# Maximum spreading of a spray droplet on a hot chip surface

A spherical drop of diameter $D_0$ strikes a flat, dry chip surface at normal incidence with speed $V$ and flattens to a maximum diameter $D_m$. The spreading ratio is $\xi=D_m/D_0$, and the largest wetted area is $A_m=\pi D_m^2/4$. For a liquid of density $\rho$, dynamic viscosity $\mu$ and surface tension $\sigma$, the Weber and Reynolds numbers are formed with the diameter:

$$\mathrm{We}=\frac{\rho V^2D_0}{\sigma},\qquad \mathrm{Re}=\frac{\rho VD_0}{\mu}.$$

The model rests on these premises:

- The liquid is incompressible and Newtonian, with properties independent of temperature.
- The impact is in the wetting regime: the liquid touches the solid, with no vapour layer or bubbles, and stays in one piece.
- Evaporation during spreading, gravity and the drag of the surrounding gas are left out.
- At maximum spread the liquid is a flat disc at rest.
- The contact line advances at a constant angle $\theta_a$, measured through the liquid.

## Problem 1. The energy of the arriving drop

Find the sum of kinetic and surface energy just before impact, in units of $E_*=\pi\sigma D_0^2/12$.

**Solution.** The drop has mass $m=\pi\rho D_0^3/6$ and surface area $\pi D_0^2$. Hence

$$E_0=\frac{\pi}{12}\rho V^2D_0^3+\pi\sigma D_0^2=(\mathrm{We}+12)\,E_*. \tag{1}$$

## Problem 2. The capillary cost of the disc

Find the thickness $h$ of the disc and the energy $E_s$ needed to form its top and bottom faces. Count solid surface energies from the dry wall.

**Solution.** Conservation of volume, $A_mh=\pi D_0^3/6$, gives

$$h=\frac{2D_0^3}{3D_m^2}=\frac{2D_0}{3\xi^2}. \tag{2}$$

The top face costs $\sigma A_m$. The bottom face replaces solid–gas interface, of energy $\sigma_{sg}$ per area, by solid–liquid interface, of energy $\sigma_{sl}$ per area. By Young's equation for the equilibrium angle $\theta_Y$, this costs $\sigma_{sl}-\sigma_{sg}=-\sigma\cos\theta_Y$ per area.

A contact line advancing at $\theta_a\ge\theta_Y$ is taken to dissipate the work of the unbalanced force, $\sigma(\cos\theta_Y-\cos\theta_a)$ per area swept. In the sum of the three contributions $\theta_Y$ cancels:

$$E_s=\sigma A_m(1-\cos\theta_a)=3(1-\cos\theta_a)\,\xi^2E_*. \tag{3}$$

The cylindrical rim would add $\sigma\pi D_mh=8E_*/\xi$. Its area is the fraction $8/(3\xi^3)$ of the top face. The model takes the disc to be thin and omits the rim, and Problem 7 computes the effect of this omission.

## Problem 3. The spreading time

Let the unflattened part of the drop feed a film of constant thickness $h$ through a circular neck. Assume that the liquid passes the neck at speed $V$ and that the neck diameter is $D_0/2$. Find the film diameter $D(t)$ and the time $t_s$ at which it reaches $D_m$.

**Solution.** The volume flow through the neck is $\pi D_0^2V/16$, so

$$\frac{\pi}{4}D^2h=\frac{\pi}{16}D_0^2Vt.$$

Inserting (2) and then setting $D=D_m$ gives

$$D(t)=D_m\sqrt{\frac{3Vt}{8D_0}},\qquad t_s=\frac{8D_0}{3V}. \tag{4}$$

The wetted area grows linearly in time. In this model $t_s$ is independent of viscosity, surface tension and contact angle.

## Problem 4. The loss in the boundary layer

(a) Find how the thickness $\delta$ of the viscous layer at the wall scales. Represent the outer flow by the stagnation flow $u_r=Br$, $u_z=-2Bz$, where $r$ is the distance from the axis and $z$ the height above the wall, with an assumed strain rate $B=V/D_0$.

(b) Find the viscous loss $W$. Assume that the radial velocity rises linearly from zero to $V$ across the layer and that the liquid above it dissipates nothing. Assume also that this shear acts over the full area $A_m$ for the whole time $t_s$.

**Solution.** (a) The inertial force per volume is $\rho u_r\,\partial u_r/\partial r=\rho B^2r$. The viscous force per volume in the layer is of order $\mu Br/\delta^2$. The two balance for $\delta\propto\sqrt{\mu/(\rho B)}$, independent of $r$. With an assumed prefactor of 2,

$$\delta=2\sqrt{\frac{\mu D_0}{\rho V}}=\frac{2D_0}{\sqrt{\mathrm{Re}}}. \tag{5}$$

(b) A Newtonian liquid in simple shear dissipates the power $\mu(\partial u_r/\partial z)^2$ per volume, here $\mu(V/\delta)^2$. Multiplying by the volume $A_m\delta$ and the time $t_s$ gives

$$W=\frac{\mu V^2}{\delta}A_mt_s=\frac{\pi}{3}\,\frac{\rho V^2D_0D_m^2}{\sqrt{\mathrm{Re}}}=\frac{4\,\mathrm{We}}{\sqrt{\mathrm{Re}}}\,\xi^2E_*. \tag{6}$$

The coefficient 4 belongs to the assumptions just listed. Applying the shear to the growing area of (4) would halve it, because the time average of that area is $A_m/2$. The model keeps (6).

## Problem 5. The maximum spreading ratio

Combine the energies to find $\xi$. Derive its limits for large Re and for large We, and find when the boundary layer fits inside the disc.

**Solution.** The disc has no kinetic energy, so $E_0=E_s+W$. Dividing by $E_*$ and using (1), (3) and (6),

$$\mathrm{We}+12=\left[3(1-\cos\theta_a)+\frac{4\,\mathrm{We}}{\sqrt{\mathrm{Re}}}\right]\xi^2. \tag{7}$$

The positive root is the maximum spreading ratio:

$$\boxed{\;\frac{D_m}{D_0}=\sqrt{\frac{\mathrm{We}+12}{3(1-\cos\theta_a)+4\,\mathrm{We}/\sqrt{\mathrm{Re}}}}\;} \tag{8}$$

The two terms of the denominator stand in the ratio $E_s:W$. For $\mathrm{Re}\to\infty$ at fixed We and $\theta_a>0$, capillarity stops the drop:

$$\xi^2\to\frac{\mathrm{We}+12}{3(1-\cos\theta_a)}.$$

For $\mathrm{We}\to\infty$ at fixed Re, viscosity stops it, and the contact angle drops out:

$$\xi\to\tfrac12\,\mathrm{Re}^{1/4}.$$

Equation (6) presupposes $\delta\le h$. From (2) and (5), $\delta/h=3\xi^2/\sqrt{\mathrm{Re}}$, and inserting (8) gives

$$\frac{\delta}{h}=\frac{3\,\mathrm{We}+36}{4\,\mathrm{We}+3(1-\cos\theta_a)\sqrt{\mathrm{Re}}}.$$

The layer therefore fits when

$$\mathrm{We}+3(1-\cos\theta_a)\sqrt{\mathrm{Re}}\ge 36. \tag{9}$$

For $\mathrm{We}\ge36$ this holds at every contact angle. The range of (8) is set by the opening premises, the thin disc, the assumptions of Problems 3 and 4, and condition (9).

## Problem 6. The heat taken up during spreading

Estimate the contact temperature $T_c$ and the fraction of the drop that the heat from the wall could evaporate within $t_s$. Treat liquid and solid as half-spaces at rest, in perfect thermal contact over $A_m$ from $t=0$, with one-dimensional conduction. Their initial temperatures are $T_l$ and $T_s>T_l$, their conductivities $k_l$ and $k_s$, and their heat capacities per volume $C_l$ and $C_s$.

**Solution.** In medium $i$, with diffusivity $a_i=k_i/C_i$, the heat equation and the initial condition are satisfied by

$$T=T_i+(T_c-T_i)\,\mathrm{erfc}\!\left(\frac{|z|}{2\sqrt{a_it}}\right).$$

The heat flux at $z=0$ has magnitude $e_i|T_c-T_i|/\sqrt{\pi t}$, where $e_i=\sqrt{k_iC_i}$ is the effusivity. Equating the fluxes on the two sides gives

$$T_c=\frac{e_sT_s+e_lT_l}{e_s+e_l}. \tag{10}$$

The liquid is hottest at the wall, so it does not boil if $T_c$ lies below the saturation temperature $T_{\rm sat}$. Integrating the flux over $t_s$ gives the heat

$$Q=2A_me_l(T_c-T_l)\sqrt{\frac{t_s}{\pi}}. \tag{11}$$

If all of this heat went into evaporation, with latent heat $L$ per mass, it would remove the mass fraction

$$f=\frac{Q}{mL}. \tag{12}$$

## Problem 7. Water drops on a silicon chip

Water drops of diameter 100 µm at 300 K strike silicon at 10 m/s. The chip is at 350 K.

Represent the water by a model liquid with these assumed parameters:

| Parameter | Assumed value |
|---|---|
| $\rho$ | 1000 kg/m³ |
| $\mu$ | 0.001 Pa s |
| $\sigma$ | 0.07 N/m |
| $\theta_a$ | 45° |
| $k_l$ | 0.6 W/(m K) |
| $C_l$ | 4.2 J/(cm³ K) |
| $L$ | 2.3 × 10⁶ J/kg |
| $T_{\rm sat}$ | 373 K |

For silicon take $k_s$ = 130 W/(m K) (compiled value, Ioffe Institute) and an assumed $C_s$ = 1.6 J/(cm³ K). All results below are those of this model system.

(a) Find the maximum spread and the energy budget. (b) Check the disc geometry. (c) Compare the effects of speed and contact angle. (d) Check the thermal premises.

**Solution.** (a) The impact has We = 143 and Re = 1000. The numerator of (8) is 155, the capillary term of the denominator is 0.879, and the viscous term is 18.1. Hence $\xi$ = 2.86 and $D_m$ = 286 µm, reached after $t_s$ = 26.7 µs.

The drop brings 26.2 nJ of kinetic energy and 2.20 nJ of surface energy. Of their sum, 1.32 nJ goes into the capillary cost and 27.1 nJ into the boundary layer. Viscosity thus takes 95.4 % of the total.

(b) The disc is 8.16 µm thick and the boundary layer 6.32 µm, so condition (9) is met. Restoring the rim adds $8/\xi$ to the right side of (7). The root next to the previous one is then $\xi$ = 2.83, lower by 0.92 %.

(c) Equation (8) gives the following values for two other speeds and two other assumed angles. Each row satisfies (9).

| $V$ (m/s) | $\theta_a$ | $\xi$ | $D_m$ (µm) |
|---|---|---|---|
| 10 | 45° | 2.86 | 286 |
| 5 | 45° | 2.56 | 256 |
| 20 | 45° | 3.35 | 335 |
| 10 | 20° | 2.91 | 291 |
| 10 | 120° | 2.62 | 262 |

Going from the lowest to the highest speed widens the disc by 31 %. Going from the largest to the smallest angle widens it by 11 %. Over these ranges speed has the larger effect.

The curves of $\xi$ against $V$ for the three contact angles draw together as the speed rises, and all approach the viscous limit $\tfrac12\,\mathrm{Re}^{1/4}$. They follow from (8) for the 100 µm drop, with $\rho$, $\mu$ and $\sigma$ held fixed. Lowering $\theta_a$ from 120° to 20° widens the disc by 29 % at 5 m/s but by only 4.1 % at 20 m/s, because the viscous term of the denominator grows with speed while the capillary term stays constant.

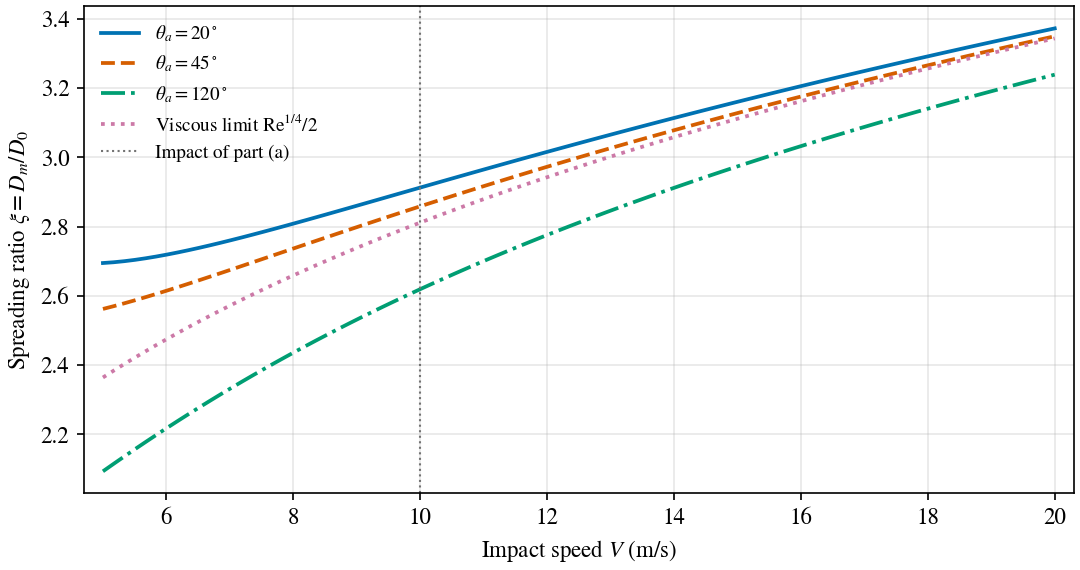

(d) Equation (10) gives $T_c$ = 345 K, below $T_{\rm sat}$, so the model liquid does not boil. At height $h$ and time $t_s$ the half-space solution has a temperature rise of 0.31 % of that at the wall, so the heated layer lies within the disc.

Equation (11) gives $Q$ = 26.7 µJ, and (12) gives $f$ = 2.2 %. Removing this whole mass before impact would multiply $D_0$ by $(1-f)^{1/3}$ and, by (8), lower $D_m$ by 0.91 %.

At constant mass, the 100 µm model drop arriving at 10 m/s therefore spreads to **2.86 times its diameter, or 286 µm**, and wets 0.0642 mm² of the chip.